# Solution key: prompt desorption in the series-resistance law

**Question.** Silicon surface sites, of density $N$ per area, are chlorinated in $m$ irreversible stages by a flux $F$ of Cl atoms. A site in stage $i$ carries $i-1$ Cl atoms and advances at the rate $c_iF$, where $c_i$ is a reactive cross section independent of $F$. The steady removal rate, in Si atoms per area and time, is claimed to be

$$R_0=\frac{NF}{S},\qquad S=\sum_{i=1}^{m}\frac1{c_i}.$$

(a) Locate the assumption that the finished product leaves at once. (b) Drop it and derive the first correction. (c) Evaluate the correction for SiCl$_4$ formation, $m=4$, on a model n+ polysilicon surface at 400 K.

## (a) Where the assumption enters (3 marks)

Let $\theta_i$ be the fraction of sites in stage $i$. In the steady state the same number of sites per unit time passes through every stage. With $J$ the number of removals per site and time,

$$c_iF\,\theta_i=J\quad\Rightarrow\quad \theta_i=\frac{J}{c_iF}.$$

These balances hold whether the product leaves promptly or not. The assumption enters at the next step, the site count. If a finished SiCl$_4$ molecule exposes a fresh site instantly, every site is in one of the $m$ stages, so $\sum_i\theta_i=1$. This gives $J=F/S$, hence $R_0=NJ=NF/S$ and

$$\theta_i^{(0)}=\frac{1/c_i}{S}.$$

## (b) The correction (4 marks)

Now let the finished molecule remain on its site, block it against further chlorination, and desorb at the rate $1/\tau$. Desorption exposes one fresh site in stage 1. Call the blocked fraction $\theta_P$. Its steady balance is

$$\frac{\theta_P}{\tau}=J\quad\Rightarrow\quad\theta_P=J\tau.$$

The site count becomes

$$\sum_{i=1}^{m}\theta_i+\theta_P=J\left(\frac SF+\tau\right)=1,$$

and therefore

$$R=\frac{NF}{S+F\tau}=\frac{R_0}{1+\varepsilon},\qquad \varepsilon=\frac{F\tau}{S}.$$

Desorption acts as one more resistance in series. Expanding for $\varepsilon<1$ gives the first correction:

$$R= R_0(1-\varepsilon)+R_0\,\frac{\varepsilon^2}{1+\varepsilon},\qquad \Delta R^{(1)}=-\varepsilon R_0=-\frac{NF^2\tau}{S^2}.$$

The second term of $R$ is the complete remainder. The correction is negative and quadratic in flux, whereas $R_0$ is linear in flux.

The site fractions become

$$\theta_i=\frac{\theta_i^{(0)}}{1+\varepsilon},\qquad \theta_P=\frac{\varepsilon}{1+\varepsilon}.$$

The ratios between the chlorination stages are thus unchanged.

**Check by limits.** For $\tau\to0$, $R\to NF/S$, the original law. For $F\to\infty$ at fixed $\tau$, $R\to N/\tau$: desorption then sets the rate. At $F=S/\tau$ the rate is $N/(2\tau)$, half of $R_0$ at that flux.

## (c) Size in the model setting (5 marks)

All parameters except the temperature are assumed, so the results belong to the model:

- Site density: $N=$ 7 × 10¹⁴ cm$^{-2}$.
- Cl flux: $F=$ 10¹⁸ cm$^{-2}$ s$^{-1}$.
- Cross sections $c_1$ to $c_4$: 5 × 10⁻¹⁶, 2 × 10⁻¹⁶, 5 × 10⁻¹⁷ and 1 × 10⁻¹⁷ cm$^2$.
- Desorption: attempt rate $\nu=$ 10¹³ s$^{-1}$ and barrier $E=$ 0.85 eV for SiCl$_4$ held in the chlorinated surface layer.

**Step 1: the uncorrected law.** The resistance sum is $S=$ 1.27 × 10¹⁷ cm$^{-2}$, which gives

$R_0=$ 5.51 × 10¹⁵ cm$^{-2}$ s$^{-1}$.

**Step 2: the residence time.** With an activated desorption rate,

$$\tau=\frac1\nu\,e^{E/k_BT},$$

the residence time is 5.12 ms. The mean time for the four chlorination stages together is $S/F=$ 127 ms.

**Step 3: the correction.** The ratio of these times is $\varepsilon=$ 4.03 %. The first correction is therefore

$\Delta R^{(1)}=$ −2.22 × 10¹⁴ cm$^{-2}$ s$^{-1}$,

or −4.03 % of $R_0$. The full expression gives $R=$ 5.30 × 10¹⁵ cm$^{-2}$ s$^{-1}$. The remainder beyond first order is 0.156 % of $R_0$.

The blocked fraction is $\theta_P=$ 0.0388, and the fraction waiting for the fourth Cl atom is $\theta_4=$ 0.757.

Cl flux $F$ is varied in the figure, with $T=$ 400 K, $E=$ 0.85 eV and the values of $N$, $c_i$ and $\nu$ listed above held fixed. The full rate $R$ follows the linear law $R_0$ at low flux and levels off towards $N/\tau$ at high flux. The two limiting lines cross at $F=S/\tau=$ 2.48 × 10¹⁹ cm$^{-2}$ s$^{-1}$, where $R$ is half of $R_0$.

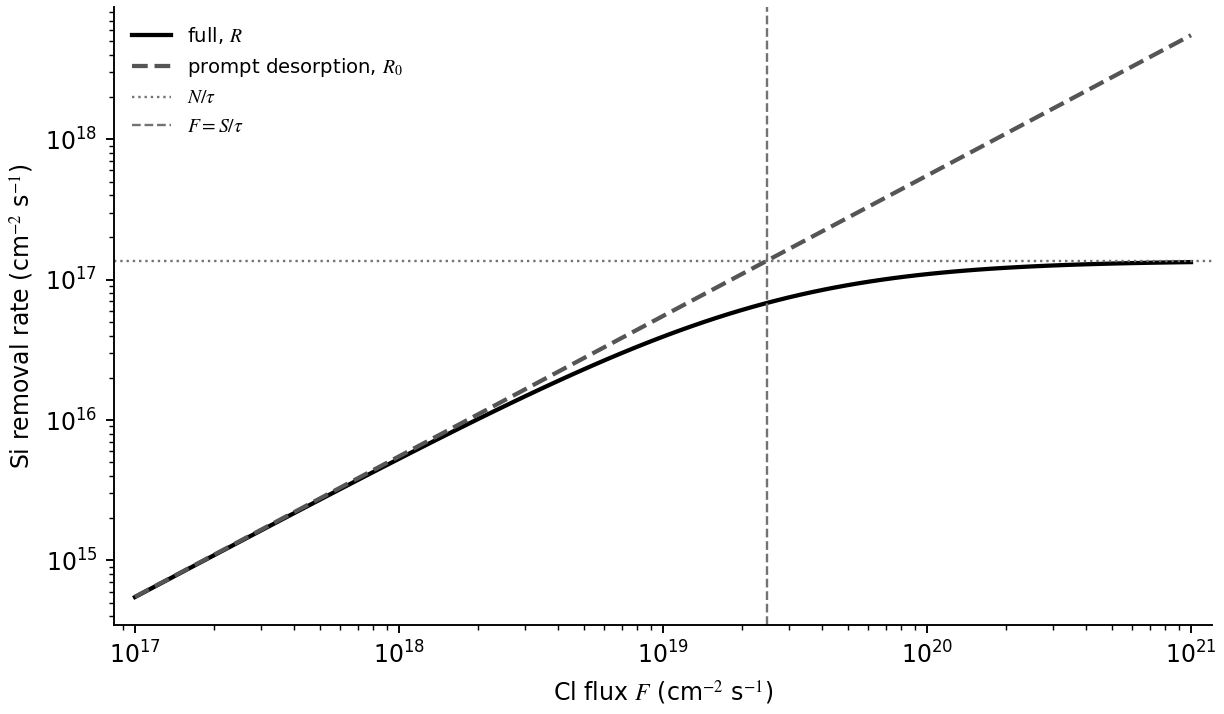

**Step 4: dependence on the assumed barrier.** Since $\varepsilon\propto e^{E/k_BT}$, raising $E$ by $k_BT\ln 10=$ 0.0794 eV multiplies $\varepsilon$ by ten. With the other parameters fixed:

| Assumed $E$ (eV) | $\varepsilon$ | First order, $1-\varepsilon$ | Full, $1/(1+\varepsilon)$ |
|---|---|---|---|
| 0.75 | 0.00222 | 0.9978 | 0.9978 |
| 0.85 | 0.0403 | 0.9597 | 0.9612 |
| 0.95 | 0.734 | 0.2660 | 0.5767 |

In the last row the remainder amounts to 0.311 of $R_0$, so the full expression is required there.

**Answer.** Dropping prompt desorption changes the rate by $-F\tau/S$ of $R_0$ to first order, which is −4.03 % for the model surface at 400 K with $E=$ 0.85 eV.